# Core penetration and the constancy of the quantum defect

An electron bound to an ion feels a Coulomb attraction together with an extra potential due to the ion's core. This tutorial derives how the extra potential moves the bound levels, and why one number, the quantum defect, describes the shifts of the high levels of a series, and of the whole series for an inverse-square core. A core term of finite range is treated by first-order perturbation theory, and an inverse-square core term is solved to all orders in its strength.

## 1. Premises and conventions

**Premise 1: one particle.** An electron of mass $m$ and charge $-e$ obeys the nonrelativistic Schrödinger equation in a static, local, central potential about a fixed centre. The surrounding medium has a uniform permittivity $\varepsilon$, and spin is left out. Lengths and energies are measured in the units

$$a_*=\frac{4\pi\varepsilon\hbar^2}{me^2},\qquad E_*=\frac{\hbar^2}{ma_*^2}.$$

For a free-electron mass in vacuum these are the bohr and the hartree. Since $m$ and $\varepsilon$ are absorbed into the units, the derivation holds unchanged for a carrier of constant, isotropic effective mass in a uniform dielectric.

**Premise 2: the potential.** The potential energy, with its zero at infinity, is

$$V(r)=-\frac{Z}{r}+W(r),$$

where $Z>0$ is the net charge number of the ion and $W$ is the core term. Writing the wavefunction as $u(r)/r$ times a spherical harmonic of angular momentum $l$ gives the radial equation

$$-\frac12u''+\left[\frac{l(l+1)}{2r^2}-\frac Zr+W(r)\right]u=Eu. \tag{1}$$

**Premise 3: bound states.** A bound state has $u(0)=0$, is normalised by $\int_0^\infty u^2\,dr=1$, and has a finite radial kinetic energy $\tfrac12\int_0^\infty u'^2\,dr$. A state with $N$ radial nodes is labelled by $n=N+l+1$. A series is the set of states with one $l$ and $n=l+1,\,l+2,\dots$

**Premise 4: the core term.** Two forms are considered.

- **Short-range core.** $W$ vanishes beyond a radius $r_c$, and $r^2W$ is bounded.
- **Inverse-square core.** $W=-c/r^2$ at all radii, with $0<2c<(l+\tfrac12)^2$. The strength $c$ is in units of $E_*a_*^2$.

Electrostatic penetration of the core gives the first form. Let the core be a point nucleus inside a spherical electron cloud of radius $r_c$, and let $Z_{\rm in}(s)$ be the charge number enclosed within radius $s$. By Gauss's law the attractive force is $Z_{\rm in}(s)/s^2$, with $Z_{\rm in}=Z$ outside the cloud and $Z_{\rm in}\ge Z$ inside it. Integrating the force inward from infinity and subtracting $-Z/r$ leaves

$$W(r)=-\int_r^{r_c}\frac{Z_{\rm in}(s)-Z}{s^2}\,ds\le0\qquad(r<r_c),$$

and $W=0$ outside. An electron that enters the cloud is less screened from the nucleus and is attracted more strongly.

## 2. The Coulomb problem with a real centrifugal index

Both core terms require the solutions of

$$-\frac12u''+\left[\frac{\lambda(\lambda+1)}{2r^2}-\frac Zr\right]u=-\frac{\kappa^2}{2}u, \tag{2}$$

where $E=-\kappa^2/2$ with $\kappa>0$, and $\lambda>-\tfrac12$ is a real number that need not be an integer.

Near the origin the two solutions behave as $r^{\lambda+1}$ and $r^{-\lambda}$. For $\lambda\ge0$ the second fails to vanish at the origin. For $-\tfrac12<\lambda<0$ its derivative is not square integrable. Premise 3 therefore selects $r^{\lambda+1}$.

At large $r$ a bound solution decays with the exponential factor $e^{-\kappa r}$. We take out both factors by writing

$$u=r^{\lambda+1}e^{-\kappa r}w(\rho),\qquad\rho=2\kappa r.$$

With primes on $w$ denoting derivatives with respect to $\rho$, two differentiations give

$$u''=r^{\lambda+1}e^{-\kappa r}\left[4\kappa^2w''+4\kappa\left(\frac{\lambda+1}{r}-\kappa\right)w'+\left(\frac{\lambda(\lambda+1)}{r^2}-\frac{2\kappa(\lambda+1)}{r}+\kappa^2\right)w\right].$$

On substitution in (2), the terms in $w/r^2$ and $\kappa^2w$ cancel. Dividing the remainder by its common factor leaves Kummer's equation,

$$\rho w''+(B-\rho)w'-Aw=0,\qquad A=\lambda+1-\frac Z\kappa,\qquad B=2\lambda+2.$$

Its solution regular at the origin is the confluent hypergeometric series

$$M(A,B,\rho)=1+\frac AB\rho+\frac{A(A+1)}{B(B+1)}\frac{\rho^2}{2!}+\cdots$$

Unless the series terminates, it grows as $e^\rho\rho^{A-B}$ at large $\rho$, so that $u$ grows exponentially and cannot be normalised. Termination requires $A=-N$ with $N=0,1,2,\dots$ The series is then proportional to a Laguerre polynomial with $N$ positive zeros, so $N$ is the node count of Premise 3. Solving $A=-N$ for $\kappa$ gives

$$\kappa=\frac{Z}{N+\lambda+1},\qquad E=-\frac{Z^2}{2(N+\lambda+1)^2}. \tag{3}$$

With no core term, $\lambda=l$, and the levels are $E_n^{(0)}=-Z^2/(2n^2)$.

## 3. Definition of the quantum defect

For any bound level of (1), the quantum defect $\delta_{nl}$ is defined by

$$E_{nl}=-\frac{Z^2}{2(n-\delta_{nl})^2},\qquad n-\delta_{nl}>0. \tag{4}$$

This definition assigns a separate number to each level. What has to be proved is that the numbers within a series are the same, or tend to a common limit.

Subtracting $E_n^{(0)}$ from (4) over a common denominator gives the level shift

$$\Delta E_{nl}=-\frac{Z^2\delta_{nl}}{n^3}\,\frac{1-\delta_{nl}/(2n)}{(1-\delta_{nl}/n)^2}. \tag{5}$$

The last fraction expands as $1+3\delta_{nl}/(2n)+\cdots$. To first order in the defect, therefore,

$$\Delta E_{nl}=-\frac{Z^2\delta_{nl}}{n^3}. \tag{6}$$

At this order a constant defect is equivalent to a shift proportional to $n^{-3}$.

## 4. The inner wavefunction scales as $n^{-3/2}$

We split the unperturbed wavefunction into a shape, whose leading term at the origin is independent of $n$, and an amplitude fixed by normalisation. Put $\lambda=l$, $\kappa=Z/n$ and $x=2Zr$, so that $\rho=x/n$. The shape is

$$f_{nl}(x)=\frac{x^{l+1}}{(2l+1)!}\,e^{-x/(2n)}\,M\!\left(l+1-n,\;2l+2,\;\frac xn\right). \tag{7}$$

### The amplitude

The normalisation integral of the Laguerre polynomials, written in terms of $M$, is

$$\int_0^\infty\rho^{2l+2}e^{-\rho}M^2\,d\rho=\frac{2n\,(n-l-1)!\,[(2l+1)!]^2}{(n+l)!}.$$

The ratio $(n+l)!/(n-l-1)!$ is the product of the $2l+1$ integers from $n-l$ to $n+l$. Pairing $n-k$ with $n+k$ gives

$$\frac{(n+l)!}{(n-l-1)!}=n^{2l+1}P_{nl},\qquad P_{nl}=\prod_{k=1}^{l}\left(1-\frac{k^2}{n^2}\right), \tag{8}$$

with $P_{n0}=1$. Since $x=n\rho$ and $dr=n\,d\rho/(2Z)$,

$$\int_0^\infty f_{nl}^2\,dr=\frac{n^{2l+3}}{2Z}\,\frac{2n}{n^{2l+1}P_{nl}}=\frac{n^3}{ZP_{nl}}.$$

The normalised radial function is thus

$$u_{nl}(r)=\sqrt{\frac{ZP_{nl}}{n^3}}\;f_{nl}(2Zr). \tag{9}$$

Multiplying out the product in (8) and summing $k^2$ shows how it approaches unity at fixed $l$:

$$P_{nl}=1-\frac{l(l+1)(2l+1)}{6n^2}+O(n^{-4}). \tag{10}$$

### The shape

In the variable $x$, equation (2) reads

$$\frac{d^2f}{dx^2}+\left[\frac1x-\frac{l(l+1)}{x^2}-\frac{\eta}{4}\right]f=0,\qquad\eta=\frac1{n^2}.$$

The quantum number $n$ enters through the energy term $\eta/4$. Within the core, the ratio of this term to the Coulomb term $1/x$ is at most $Zr_c/(2n^2)$, which tends to zero as $n$ grows.

To find the limiting shape, insert the series

$$f=\frac{x^{l+1}}{(2l+1)!}\sum_{k=0}^\infty b_kx^k,\qquad b_0=1,\quad b_{-1}=0.$$

Equating powers of $x$ gives, for $k\ge1$,

$$k(k+2l+1)\,b_k=-b_{k-1}+\frac\eta4\,b_{k-2}.$$

Each $b_k$ is therefore a polynomial in $\eta$. The factor $k(k+2l+1)$ grows without bound, so for $|\eta|\le1$ and $x\le2Zr_c$ each sufficiently late term of the series is smaller in magnitude than half the larger of its two predecessors. The series converges uniformly, and by Weierstrass's theorem its sum is analytic in $\eta$. The sum consequently differs from its value at $\eta=0$ by $O(n^{-2})$, uniformly over the core.

At $\eta=0$ the recurrence has the solution $b_k=(-1)^k(2l+1)!/[k!\,(k+2l+1)!]$. The result is the power series of a Bessel function of the first kind:

$$f_{\infty l}(x)=\sum_{k=0}^\infty\frac{(-1)^kx^{k+l+1}}{k!\,(k+2l+1)!}=\sqrt x\,J_{2l+1}(2\sqrt x). \tag{11}$$

Combining (9), (10) and (11) gives, for $r\le r_c$,

$$u_{nl}(r)=\frac{\sqrt Z}{n^{3/2}}\left[f_{\infty l}(2Zr)+O\!\left(\frac{r^{l+1}}{n^2}\right)\right]. \tag{12}$$

To leading order in $1/n^2$, all states of a series have the same shape inside the core, with an amplitude proportional to $n^{-3/2}$.

## 5. The shift from a short-range core

A central potential does not couple different spherical harmonics, and the levels of the radial equation at fixed $l$ are nondegenerate. Nondegenerate perturbation theory therefore applies, and the first-order shift is the expectation value of $W$. With (9),

$$\Delta E^{(1)}_{nl}=\int_0^{r_c}W\,u_{nl}^2\,dr=\frac{ZP_{nl}}{n^3}\int_0^{r_c}W(r)\,f_{nl}(2Zr)^2\,dr.$$

The integral converges because $r^2W$ is bounded and $f_{nl}^2$ vanishes as $r^{2l+2}$ at the origin. Comparison with (6) gives the first-order defect,

$$\delta^{(1)}_{nl}=-\frac{P_{nl}}{Z}\int_0^{r_c}W(r)\,f_{nl}(2Zr)^2\,dr. \tag{13}$$

The factor $n^{-3}$ has cancelled, and an attractive core gives a positive defect. The range of integration does not grow with $n$, so the limit (11) may be taken under the integral. Using $f_{\infty l}^2=2Zr\,J_{2l+1}^2(\sqrt{8Zr})$, we obtain

$$\delta^{(1)}_{nl}=\delta^{(1)}_l+O(n^{-2}),\qquad\delta^{(1)}_l=-2\int_0^{r_c}r\,W(r)\,J_{2l+1}^2\!\left(\sqrt{8Zr}\right)dr. \tag{14}$$

The number $\delta^{(1)}_l$ depends on the core, on $Z$ and on $l$, and is independent of $n$. The shift is

$$\boxed{\;\Delta E^{(1)}_{nl}=-\frac{Z^2\delta^{(1)}_l}{n^3}+O(n^{-5})\;} \tag{15}$$

This result holds to first order in $W$, for large $n$ at fixed $l$, $Z$ and $r_c$.

The spacing of adjacent unperturbed levels is $Z^2(2n+1)/[2n^2(n+1)^2]$, which approaches $Z^2/n^3$. Shift and spacing thus fall with the same power of $n$. The defect is their limiting ratio: an attractive core lowers each high level by the same fraction of the local spacing.

## 6. The inverse-square core to all orders

The term $-c/r^2$ has no finite range, so it needs its own derivation. It has the same radial dependence as the centrifugal term, and the two combine. Equation (1) becomes (2) if

$$\lambda(\lambda+1)=l(l+1)-2c.$$

Adding $\tfrac14$ to both sides completes the squares, giving $(\lambda+\tfrac12)^2=(l+\tfrac12)^2-2c$. The right side is positive by Premise 4, and the root with $\lambda>-\tfrac12$ is

$$\lambda=-\tfrac12+\sqrt{(l+\tfrac12)^2-2c}.$$

Since $N=n-l-1$, the combination in (3) is $N+\lambda+1=n-(l-\lambda)$. Comparison with (4) identifies the defect as $l-\lambda$:

$$\boxed{\;E_{nl}=-\frac{Z^2}{2(n-\delta_l)^2},\qquad\delta_l=l+\tfrac12-\sqrt{(l+\tfrac12)^2-2c}\;} \tag{16}$$

No expansion in $c$ or in $1/n$ was made. For this core the defect is the same for every member of the series, including the lowest, and it is independent of $Z$.

### Weak core

Isolating the square root in (16) and squaring gives $\delta_l(2l+1-\delta_l)=2c$, or

$$\delta_l=\frac{2c}{2l+1}+\frac{\delta_l^2}{2l+1}. \tag{17}$$

The last term is of second order in $c$. For $2c\ll(l+\tfrac12)^2$, therefore,

$$\delta_l\approx\frac{2c}{2l+1}. \tag{18}$$

By (17), this estimate falls short of $\delta_l$ by the fraction $\delta_l/(2l+1)$.

### Agreement with the short-range formula

Cutting off $-c/r^2$ at $r_c$ turns it into a short-range core, to which (14) applies. Substitute $t=\sqrt{8Zr}$, so that $dr/r=2\,dt/t$:

$$\delta^{(1)}_l=4c\int_0^{t_c}\frac{J_{2l+1}^2(t)}{t}\,dt,\qquad t_c=\sqrt{8Zr_c}.$$

The Weber–Schafheitlin integral gives $\int_0^\infty J_\nu^2(t)\,dt/t=1/(2\nu)$ for $\nu>0$. As $r_c\to\infty$ the defect therefore tends to $2c/(2l+1)$, which is (18). The two derivations agree at first order.

The share of this limiting first-order defect that arises inside the radius $r_c$ is

$$\Phi=2(2l+1)\int_0^{t_c}\frac{J_{2l+1}^2(t)}{t}\,dt. \tag{19}$$

## 7. Numerical illustration: a model of the sodium $nd$ series

The outer electron of a neutral sodium atom is bound to a singly charged ion, so $Z$ = 1. A $d$ series has $l$ = 2 and starts at $n=3$. We take the free-electron mass and the vacuum permittivity, which give $a_*$ = 0.0529 nm and $E_*$ = 27.211 eV. The core is represented by each of the two forms in turn. Its parameters are assumed, so the results below belong to the model and are not measured properties of sodium.

### Inverse-square core

Assume $c$ = 0.04, which satisfies Premise 4. Equation (16) gives $\delta_2$ = 0.01605 for the whole series. The weak-core estimate (18) gives 0.01600, lower by 0.32 %. The levels follow from (16), and the last column is evaluated with $\Delta E$ in hartree.

| $n$ | $E_n^{(0)}$ (eV) | $E_{n2}$ (eV) | $\Delta E$ (meV) | $-n^3\Delta E/Z^2$ |
|---|---|---|---|---|
| 3 | −1.5117 | −1.5281 | −16.3 | 0.01618 |
| 4 | −0.85036 | −0.85722 | −6.87 | 0.01615 |
| 5 | −0.54423 | −0.54774 | −3.51 | 0.01613 |
| 10 | −0.13606 | −0.13649 | −0.438 | 0.01609 |
| 20 | −0.034014 | −0.034069 | −0.0547 | 0.01607 |

From $n=3$ to $n=20$ the shift falls by a factor of 298, while the last column stays within one percent of $\delta_2$. Its ratio to $\delta_2$ is the last fraction in (5), which expands as $1+3\delta_2/(2n)+\cdots$.

### Short-range core

Now let $W=-W_0$ for $r<r_c$ and zero outside. Assume a depth $W_0$ = 0.2 hartree (5.44 eV) and a radius $r_c$ = 2 bohr (0.106 nm). Equation (14) gives the limiting first-order defect $\delta^{(1)}_2$ = 0.00486. The first-order defects of the individual levels follow from (13), with $P_{n2}=(1-1/n^2)(1-4/n^2)$, and the shifts from (6).

| $n$ | $P_{n2}$ | $\delta^{(1)}_{n2}$ | $\delta^{(1)}_{n2}/\delta^{(1)}_2$ | $\Delta E^{(1)}$ (meV) |
|---|---|---|---|---|
| 3 | 0.494 | 0.00253 | 0.521 | −2.55 |
| 4 | 0.703 | 0.00352 | 0.724 | −1.50 |
| 5 | 0.806 | 0.00399 | 0.822 | −0.869 |
| 10 | 0.950 | 0.00464 | 0.955 | −0.126 |
| 20 | 0.988 | 0.00480 | 0.989 | −0.0163 |

The $3d$ defect is about half the limiting value. The amplitude factor $P_{n2}$ causes this reduction, slightly offset by the change of shape. The shortfall from the limit is 4.51 % at $n=10$ and 1.13 % at $n=20$. Doubling $n$ reduces it by a factor of about four, as the $n^{-2}$ correction in (14) requires.

The passage from the level defect (13) to its limit (14) is plotted as the ratio $\delta^{(1)}_{n2}/\delta^{(1)}_2$ for the well with $Z$ = 1 and $r_c$ = 2 bohr, with $n$ treated as continuous between the levels. The ratio rises toward unity just above the curve of $P_{n2}$, so the amplitude factor accounts for nearly all of its dependence on $n$. For the inverse-square core the corresponding ratio is exactly one at every $n$, by (16).

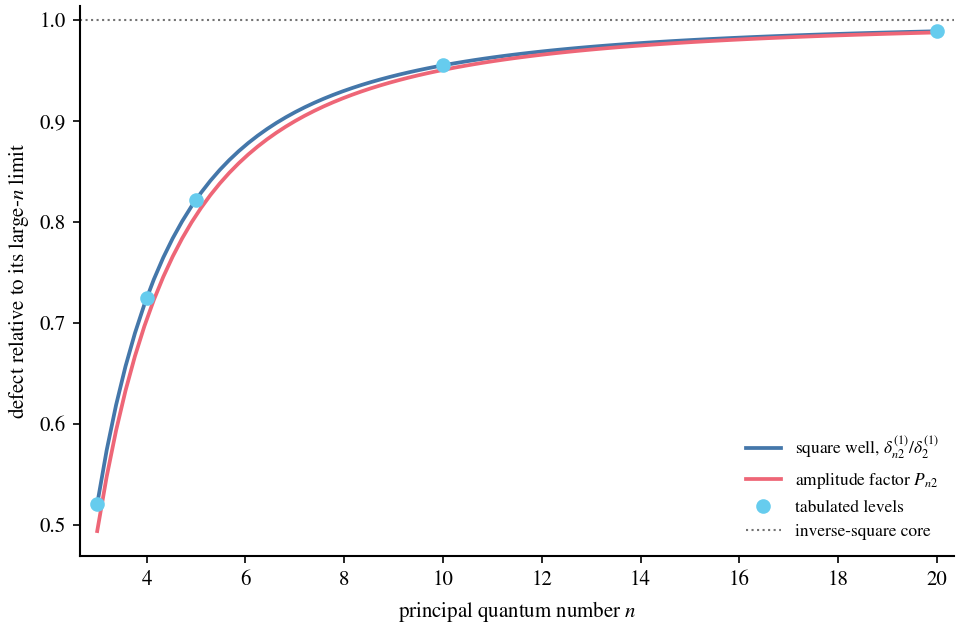

The two core terms act in different regions. By (19), a share of 2.3 % of the limiting first-order inverse-square defect arises within 2 bohr, so most of it comes from outside the radius of the well. The inverse-square term gives one defect for the entire $nd$ series. The well acts on the part of the wavefunction that penetrates the core, and its defect becomes constant as that part approaches the $n^{-3/2}$ scaling of (12).